## Next-nearest-neighbour hopping and electron-hole asymmetry

With nearest-neighbour hopping $t$ alone, the two π bands of a honeycomb monolayer are mirror images about the Dirac energy. A second hopping $t'$, between sites of the same sublattice, removes this mirror symmetry. It opens no gap and leaves the Dirac velocity unchanged. This section derives the bands for all wave vectors, expands them at the Dirac and saddle points, and applies them to the Fermi level of a gated channel.

### Premises and conventions

1. The lattice is an infinite, flat honeycomb with nearest-neighbour distance $a$. Its two sublattices are called A and B.
2. Each site carries one orbital. The orbitals are orthonormal, and all have the same on-site energy, which is the zero of energy.
3. Electrons are independent, and each band state is doubly degenerate in spin.
4. The Hamiltonian has matrix element $-t$ between nearest neighbours and $-t'$ between next-nearest neighbours. All other matrix elements between different sites vanish. Here $t>0$, and $t'$ is real with $|t'|<t/6$.

The vectors from an A site to its three B neighbours are

$$
\boldsymbol\delta_1=\frac a2(1,\sqrt3),\qquad
\boldsymbol\delta_2=\frac a2(1,-\sqrt3),\qquad
\boldsymbol\delta_3=a(-1,0).
$$

The six differences $\boldsymbol\delta_i-\boldsymbol\delta_j$ with $i\neq j$ are

$$
\pm a(0,\sqrt3),\qquad \pm\frac a2(3,\sqrt3),\qquad \pm\frac a2(3,-\sqrt3).
$$

They are distinct, each has length $\sqrt3\,a$, and they are the vectors from a site to its six next-nearest neighbours. The same six vectors serve both sublattices.

### The Bloch Hamiltonian

For $N$ unit cells with periodic boundary conditions, define the Bloch sums

$$
|\mathbf k,\mathrm A\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in \mathrm A}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle,
\qquad
|\mathbf k,\mathrm B\rangle=\frac1{\sqrt N}\sum_{\mathbf r\in \mathrm B}e^{i\mathbf k\cdot\mathbf r}|\mathbf r\rangle ,
$$

where $\mathbf r$ is the position of the site. Translation symmetry prevents $H$ from coupling different $\mathbf k$ in the Brillouin zone, so a $2\times2$ matrix remains. Its off-diagonal element is

$$
\langle\mathbf k,\mathrm A|H|\mathbf k,\mathrm B\rangle
=\frac1N\sum_{\mathbf r\in \mathrm A}\sum_{j=1}^3
e^{-i\mathbf k\cdot\mathbf r}(-t)\,e^{i\mathbf k\cdot(\mathbf r+\boldsymbol\delta_j)}
=-t f(\mathbf k),
\qquad
f(\mathbf k)=\sum_{j=1}^3e^{i\mathbf k\cdot\boldsymbol\delta_j}.
$$

Next-nearest neighbours lie on the same sublattice, so $t'$ enters on the diagonal. Both diagonal elements equal

$$
-t'g(\mathbf k),\qquad
g(\mathbf k)=\sum_{i\ne j}e^{i\mathbf k\cdot(\boldsymbol\delta_i-\boldsymbol\delta_j)} .
$$

The functions $f$ and $g$ are related. Multiplying $f$ by its complex conjugate gives

$$
|f|^2=\sum_{i,j}e^{i\mathbf k\cdot(\boldsymbol\delta_i-\boldsymbol\delta_j)}
=3+g(\mathbf k),
$$

because the three terms with $i=j$ each contribute 1. Therefore

$$
H(\mathbf k)=-t'\left(|f|^2-3\right)
\begin{pmatrix}1&0\\0&1\end{pmatrix}
-t\begin{pmatrix}0&f\\f^*&0\end{pmatrix}.
$$

The square of the second matrix, without its prefactor, is $|f|^2$ times the identity, and its trace is zero. Its eigenvalues are therefore $\pm|f|$. The first term shifts both eigenvalues equally, which gives

$$
\boxed{E_\pm(\mathbf k)=\pm t|f(\mathbf k)|-t'\left(|f(\mathbf k)|^2-3\right)} .
$$

The upper sign denotes the upper band. Adding the conjugate pairs in $g$ gives the explicit form

$$
|f|^2=3+2\cos(\sqrt3\,k_ya)
+4\cos\frac{3k_xa}{2}\cos\frac{\sqrt3\,k_ya}{2}.
$$

### Why no gap opens

The separation of the bands at fixed $\mathbf k$ is

$$
E_+(\mathbf k)-E_-(\mathbf k)=2t|f(\mathbf k)|,
$$

which does not contain $t'$. The bands touch where $f=0$. Three complex numbers of unit modulus sum to zero when their phases are spaced by $2\pi/3$. The two possible orders of the phases give two inequivalent points in the Brillouin zone, $\mathbf K$ and $-\mathbf K$, with

$$
\mathbf K=\left(0,\frac{4\pi}{3\sqrt3\,a}\right).
$$

Indeed, the phases $\mathbf K\cdot\boldsymbol\delta_j$ are $2\pi/3$, $-2\pi/3$ and $0$. At both points the energy is

$$
E_D=3t'.
$$

It remains to check that the bands do not overlap in energy elsewhere. The triangle inequality gives $0\le|f|\le3$, and in this range

$$
\frac{dE_+}{d|f|}=t-2t'|f|>0,
\qquad
\frac{dE_-}{d|f|}=-t-2t'|f|<0,
$$

since $|t'|<t/6$. The upper band thus rises from $3t'$ at $|f|=0$ to $3t-6t'$ at $|f|=3$, the value reached at $\mathbf k=0$. The lower band falls from $3t'$ to $-3t-6t'$. At neutrality and zero temperature the lower band is full, the upper band is empty, and the Fermi level is $E_D$.

### Electron-hole asymmetry

Measure energies from the Dirac point, $\varepsilon_\pm=E_\pm-3t'$. Then

$$
\varepsilon_\pm=\pm t|f|-t'|f|^2,
\qquad
\varepsilon_++\varepsilon_-=-2t'|f|^2 .
$$

For $t'=0$ the sum vanishes at every $\mathbf k$, and the spectrum is symmetric about the Dirac energy. For $t'\ne0$ the widths of the upper and lower bands are

$$
W_+=3t-9t',\qquad W_-=3t+9t'.
$$

A different choice of energy zero cannot restore the symmetry. Each band contains half of the states, so a symmetric spectrum would have to be symmetric about the energy $3t'$ that separates the two halves. Symmetry about that energy would require $W_+=W_-$, hence $t'=0$.

The sign of the asymmetry is fixed by $t'$. Reversing the sign of every B orbital replaces $-tf$ by $+tf$ but leaves the diagonal elements unchanged. The sign of $t$ can therefore be absorbed into the basis, while that of $t'$ cannot. For $t'>0$ the upper band is the narrower one.

Both bands bend downwards from the straight lines of $t'=0$ when $t'>0$, which narrows the upper band and widens the lower one. The curves show $\varepsilon_\pm$ against $|f|$, from the Dirac points at $|f|=0$ to the zone centre at $|f|=3$, for the assumed values $t=$ 3 eV and $t'=$ 0.3 eV, and for the same $t$ with $t'=0$.

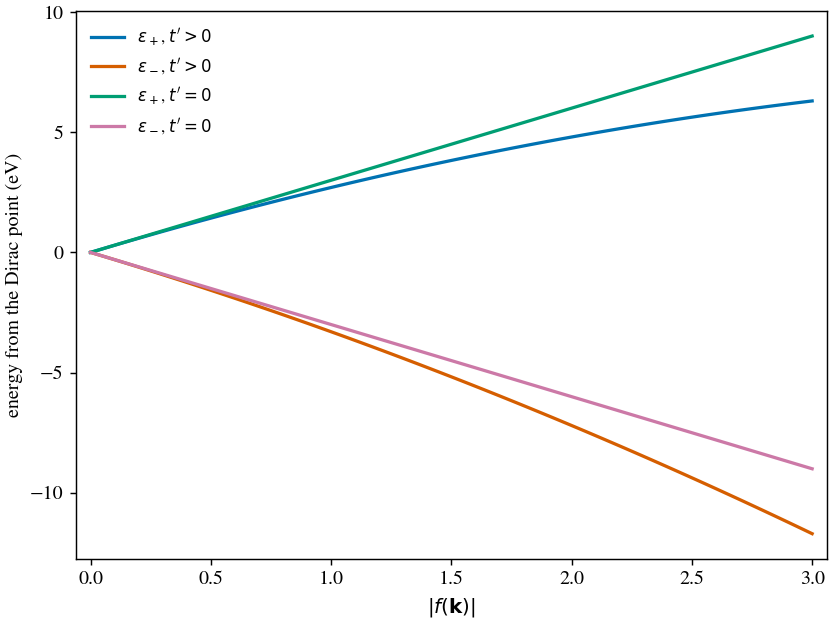

### Expansion at the Dirac point

Let $\mathbf k=\mathbf K+\mathbf q$ with $\mathbf q=q(\cos\theta,\sin\theta)$, and set $\omega=e^{2\pi i/3}$. Then

$$
f=\omega e^{i\mathbf q\cdot\boldsymbol\delta_1}
+\omega^*e^{i\mathbf q\cdot\boldsymbol\delta_2}
+e^{i\mathbf q\cdot\boldsymbol\delta_3}.
$$

The zeroth-order term is $\omega+\omega^*+1=0$. With $\omega+\omega^*=-1$ and $\omega-\omega^*=i\sqrt3$, the first-order term is

$$
ia\left[-\frac{q_x}{2}+\frac{3i}{2}q_y-q_x\right]
=-\frac{3ia}{2}(q_x-iq_y)
=-\frac{3ia}{2}\,q\,e^{-i\theta}.
$$

The second-order term is

$$
-\frac{a^2}{2}\left[
-\left(\frac{q_x^2}{4}+\frac{3q_y^2}{4}\right)
+\frac{3i}{2}q_xq_y+q_x^2\right]
=-\frac{3a^2}{8}(q_x+iq_y)^2
=-\frac{3a^2}{8}\,q^2e^{2i\theta}.
$$

Factoring out the first-order term gives

$$
f=-\frac{3ia}{2}\,q\,e^{-i\theta}
\left[1-\frac{i aq}{4}e^{3i\theta}+O(q^2)\right].
$$

For small complex $z$, $|1+z|=1+\operatorname{Re}z+O(|z|^2)$. Here $\operatorname{Re}(-ie^{3i\theta})=\sin3\theta$, so

$$
|f|=\frac32aq+\frac38a^2q^2\sin3\theta+O(q^3),
\qquad
|f|^2=\frac94a^2q^2+O(q^3).
$$

Inserting both expansions in the band formula yields

$$
\boxed{
E_\pm=3t'\pm\hbar vq
-\frac94t'a^2q^2
\pm\frac38ta^2q^2\sin3\theta+O(q^3),
\qquad
\hbar v=\frac32ta } .
$$

The $t'$ term starts at order $q^2$, so the slope at the Dirac point depends on $t$ alone. There are two quadratic terms. The one proportional to $t$ is trigonal warping. It has opposite signs in the two bands, so it cancels in $\varepsilon_++\varepsilon_-$ and does not contribute to the asymmetry. The one proportional to $t'$ has the same sign in both bands and is isotropic. At $-\mathbf K$, the relation $f(-\mathbf k)=f^*(\mathbf k)$ gives the same expansion with $\sin3\theta$ replaced by $-\sin3\theta$.

Averaging over $\theta$ removes the warping term at this order. The radial slope of the averaged bands is

$$
\frac1\hbar\frac{\partial\langle E_\pm\rangle_\theta}{\partial q}
=\pm v-\frac{9t'a^2q}{2\hbar}+O(q^2).
$$

For $t'>0$ the correction linear in $q$ reduces the magnitude of this slope in the upper band and increases it in the lower band.

### Saddle points

Consider the zone-edge midpoint $\mathbf M=(2\pi/3a,\,0)$ and put $\mathbf k=\mathbf M+\mathbf p$. Since $\cos(\pi+x)=-\cos x$, expansion of the explicit form of $|f|^2$ to second order gives

$$
|f|^2=3+\left(2-3a^2p_y^2\right)
-4\left(1-\frac98a^2p_x^2-\frac38a^2p_y^2\right)+\dots
=1+\frac92a^2p_x^2-\frac32a^2p_y^2+\dots
$$

Taking the square root,

$$
|f|=1+\frac94a^2p_x^2-\frac34a^2p_y^2+\dots
$$

At $|f|=1$ the derivative of $E_\pm$ with respect to $|f|$ is $\pm t-2t'$. Hence

$$
E_\pm(\mathbf M+\mathbf p)=\pm t+2t'
+(\pm t-2t')\left(\frac94a^2p_x^2-\frac34a^2p_y^2\right)+\dots
$$

The factor $\pm t-2t'$ is nonzero because $|t'|<t/6$. The two curvatures have opposite signs, so $\mathbf M$ is a saddle point of both bands. Threefold rotation symmetry gives the same result at the other two midpoints. Relative to the Dirac energy, the saddle energies are

$$
\boxed{E_\pm(\mathbf M)-E_D=\pm t-t'} .
$$

For $t'>0$ the upper saddle lies closer to the Dirac point than the lower one, and their distances differ by $2t'$.

### Fermi level at equal electron and hole densities

The asymmetry can be expressed through the carrier density of a gated channel. Let the gate change the filling of the bands without changing $t$, $t'$ or $a$, and let the temperature be zero. An electron density $n$ fills the upper band from its bottom. Because $E_+$ increases with $|f|$, the filled region is $|f|<\Phi$ for some $\Phi(n)$. A hole density $n$ empties the lower band from its top. Because $E_-$ decreases with $|f|$, the emptied region is again $|f|<\Phi$, with the same $\Phi$. The Fermi levels, measured from the Dirac energy, are therefore

$$
\mu_e=t\Phi-t'\Phi^2,\qquad
\mu_h=-t\Phi-t'\Phi^2,\qquad
\mu_e+\mu_h=-2t'\Phi^2 .
$$

To find $\Phi(n)$ at low density, invert the expansion of $|f|$ on the contour $|f|=\Phi$ around $\mathbf K$:

$$
q(\theta)=\frac{2\Phi}{3a}\left[1-\frac{\Phi}{6}\sin3\theta+O(\Phi^2)\right].
$$

The enclosed area is

$$
A=\frac12\int_0^{2\pi}q(\theta)^2\,d\theta
=\frac{4\pi\Phi^2}{9a^2}\left[1+O(\Phi^2)\right],
$$

because the correction linear in $\Phi$ integrates to zero. The region around $-\mathbf K$ has the same area. With two valleys and two spin states,

$$
n=\frac{4A}{4\pi^2}
=\frac{4\Phi^2}{9\pi a^2}\left[1+O(\Phi^2)\right],
\qquad
\Phi=\frac{3a}{2}\sqrt{\pi n}\,\left[1+O(a^2n)\right].
$$

Through order $n$, the Fermi levels and their sum become

$$
\mu_e=\hbar v\sqrt{\pi n}-\frac{9\pi}{4}t'a^2n,\qquad
\mu_h=-\hbar v\sqrt{\pi n}-\frac{9\pi}{4}t'a^2n,
$$

$$
\boxed{\mu_e+\mu_h=-\frac{9\pi}{2}t'a^2n} .
$$

### Numerical illustration: a model monolayer channel

Take a model honeycomb monolayer as the channel of a gated device. Its assumed parameters are $t=$ 3 eV, $t'=$ 0.3 eV and $a=$ 0.14 nm. The ratio $t'/t$ is 0.1, which satisfies $|t'|<t/6$. The gate sets either an electron density or a hole density of $n=$ 10¹³ cm$^{-2}$.

| Quantity | Formula | Value |
|---|---|---|
| Dirac energy above the on-site energy | $3t'$ | 0.900 eV |
| Dirac velocity | $3ta/(2\hbar)$ | 9.57 × 10⁵ m/s |
| Upper saddle, from the Dirac energy | $t-t'$ | 2.70 eV |
| Lower saddle, from the Dirac energy | $-t-t'$ | −3.30 eV |
| Width of the upper band | $3t-9t'$ | 6.30 eV |
| Width of the lower band | $3t+9t'$ | 11.7 eV |

For the Fermi levels, the linear term is $\hbar v\sqrt{\pi n}=$ 353 meV and the quadratic term is $(9\pi/4)t'a^2n=$ 4.16 meV. Through order $n$, the Fermi level lies at $\mu_e=$ 349 meV for electrons and at $\mu_h=$ −357 meV for holes, both measured from the Dirac energy. Their sum is −8.31 meV. With $t'=0$ this sum would vanish, so in this model it measures the electron-hole asymmetry produced by next-nearest-neighbour hopping.